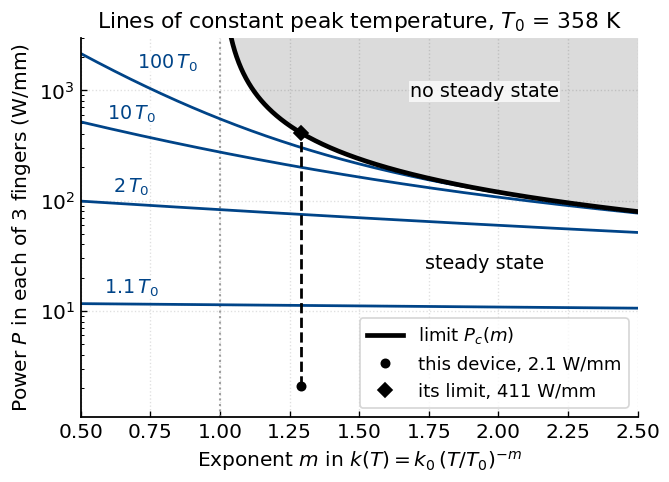

How many kelvin does each watt per millimetre cost this transistor? The figure has no axis for that thermal resistance, but two readings yield it. They also show why the steady state disappears on only one side of the dotted line.

The device has three parallel heated fingers on a substrate with thermal properties close to those of diamond. The base of the substrate is held at $T_0 = 358$ K. The model treats heat as diffusing through a material whose conductivity falls as $k = k_0(T/T_0)^{-m}$. The power $P$ that can leave each finger, when the hottest one sits at temperature $T$, is then set by the area under the conductivity curve:

$$P = \frac{1}{R}\int_{T_0}^{T}\left(\frac{T'}{T_0}\right)^{-m}dT'$$

Here $R$ is the thermal resistance at small heating: the rise of the hottest finger per W/mm in each finger.

**First reading: the limit.** For $m = 2$ the area stays finite even when $T$ goes to infinity, and equals $T_0$. The thick black curve at $m = 2$ therefore stands at $P_c = T_0/R$. I read 120 W/mm there, good to about 5% on this logarithmic axis:

$$R = \frac{358\ \text{K}}{120\ \text{W/mm}} \approx 3.0 \pm 0.15\ \text{K mm/W}$$

**Second reading: where there is no limit.** On the dotted line, $m = 1$, the area is $T_0\ln(T/T_0)$. The $10\,T_0$ curve crosses it at about 280 W/mm, again within 5%:

$$R = \frac{358\ \text{K}\times\ln 10}{280\ \text{W/mm}} \approx 2.9 \pm 0.15\ \text{K mm/W}$$

The two values agree within the reading error. The same resistance describes a material with a power limit and one without, so the limit must come from the shape of $k(T)$.

**Why the steady state vanishes.** Stay at $m = 2$ and compare the height of the $2\,T_0$ curve with the 120 W/mm of the limit. The difference is all that the temperatures above $2\,T_0$ can add, however far they extend, and it is no more than the first doubling supplied. Each further kelvin still helps to drive heat out, but the contributions shrink so fast that their sum is finite. If the fingers generate more than this sum, no peak temperature can balance the input, and the device keeps heating.

At $m = 1$ the contributions shrink too, but more slowly: every tenfold increase in temperature adds the same power. You can check this on the dotted line, where the $100\,T_0$ curve lies at twice the power of the $10\,T_0$ curve. The sum has no ceiling, so every power has a steady state, though perhaps an absurdly hot one. A conductivity that falls towards zero is thus not enough to remove the steady state; it has to fall faster than $1/T$.

This also separates what a designer can change from what the material dictates. Wider finger spacing, for example, lowers $R$ and lifts all the curves by a common factor, which on this axis is a rigid upward shift. The black curve would still climb without bound as $m$ approaches 1 from the right. Geometry sets how high the limit lies; the exponent decides whether there is one.

**What it means for this device.** At the round marker, the estimated resistance gives a rise of

$$3.0\ \text{K mm/W}\times 2.1\ \text{W/mm} \approx 6.3 \pm 0.3\ \text{K}$$

This is less than 2% of $T_0$, so the conductivity has barely changed and the feedback that creates the limit is almost asleep. The error covers only the reading. The heat carriers' mean free path, 480 nm, exceeds the 320 nm width of each heated strip, and a separate estimate of this ballistic effect adds about 2.8 K.

The diamond marker, far above, is no safe operating target. Approaching it means following the power law through $10\,T_0$, already 3580 K, and on towards infinite temperature. A real transistor would be destroyed long before its steady state vanished in this mathematical sense.

The run behind this took 0.16 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
